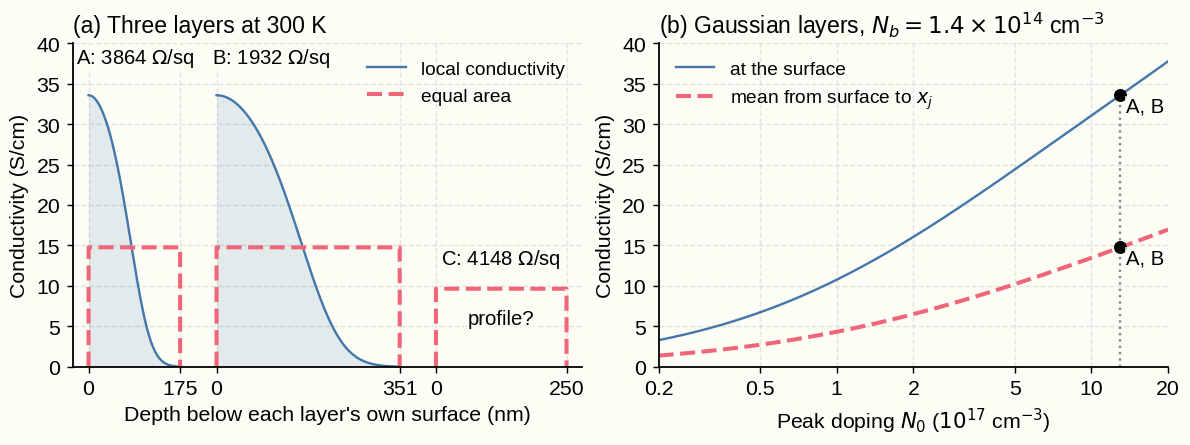

Three n-type layers have been diffused into the same lightly doped p-type silicon. Each has a Gaussian doping profile, $N(x)=N_0\,e^{-(x/L)^2}$, which ends at the junction depth $x_j$, where $N$ has fallen to the background doping $N_b$. The curves are calculated for a donor much like arsenic, treating every slice as electrically neutral. For layer C you have only the sheet resistance $R_s$ and the depth.

**Your task**

1. Order A, B and C by peak doping $N_0$.
2. Draw C's missing profile: find its starting height and its diffusion length $L$.
3. Layer A is heated until its $L$ has doubled. It stays Gaussian and loses no dopant. Does it turn into B? Predict its sheet resistance.

**Line of reasoning**

*The law.* Current along the layer flows through all slices in parallel, so the area under a conductivity profile is the sheet conductance $1/R_s$. The dashed rectangle has the same area, and its height is the mean conductivity:

$$\bar\sigma=\frac{1}{R_s\,x_j}$$

Now compare the rectangles of A and B. Their widths differ by a factor of two, their heights not at all. The conductivity of a slice depends only on its local doping, so stretching a profile in depth stretches the area without changing the mean. For this shape and background, $\bar\sigma$ therefore depends on $N_0$ alone. That dependence is the dashed curve in panel (b).

*The order.* A and B tie, despite their different sheet resistances. C's rectangle is lower, and the dashed curve rises steadily, so C has the smallest peak doping: A = B > C.

*The missing profile.* The height of C's rectangle follows from its two known numbers:

$$\bar\sigma=\frac{1}{4148\ \Omega\times 2.50\times10^{-5}\ \text{cm}}=9.64\ \text{S/cm}$$

Find this height on the dashed curve in (b). It lies a little to the left of the tick at 5, at about $N_0=4.4\times10^{17}\ \text{cm}^{-3}$. From there go straight up to the solid curve: the conductivity you read is where C's profile must start at the surface. The depth then sets the horizontal scale:

$$L=\frac{x_j}{\sqrt{\ln(N_0/N_b)}}=\frac{250\ \text{nm}}{\sqrt{\ln(4.4\times10^{17}/1.4\times10^{14})}}\approx 88\ \text{nm}$$

A small reading error in $N_0$ hardly matters here, because it enters through the root of a logarithm. Draw a bell-shaped flank from your surface value down to zero at 250 nm.

C also shows how little a sheet resistance says by itself. Its value is only 7 % above A's, yet its peak doping is about three times smaller. The greater depth makes up for most of the lower mean conductivity.

*The heated layer.* The dose of a Gaussian is proportional to $N_0L$. B has A's peak and twice its $L$, so it holds twice the dopant. Heating A cannot produce B. With the dose fixed, doubling $L$ halves the peak, from $13$ to $6.5\times10^{17}\ \text{cm}^{-3}$. The new junction lies at

$$x_j=116\ \text{nm}\times\sqrt{\ln(6.5\times10^{17}/1.4\times10^{14})}\approx 337\ \text{nm}$$

The dashed curve at 6.5 gives a mean conductivity of about 11.4 S/cm, hence

$$R_s\approx\frac{1}{11.4\ \text{S/cm}\times3.37\times10^{-5}\ \text{cm}}\approx 2600\ \Omega/\text{sq}$$

The same number of dopant atoms now conducts about one and a half times as well as in A. The reason lies in the gentle rise of the dashed curve: halving the peak doping costs much less than half of the mean conductivity, while the depth nearly doubles. Two effects in the calculation work together. In the diluted layer, a larger share of the donors is ionised, and the electrons are scattered less by impurities, so their mobility is higher.

The run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
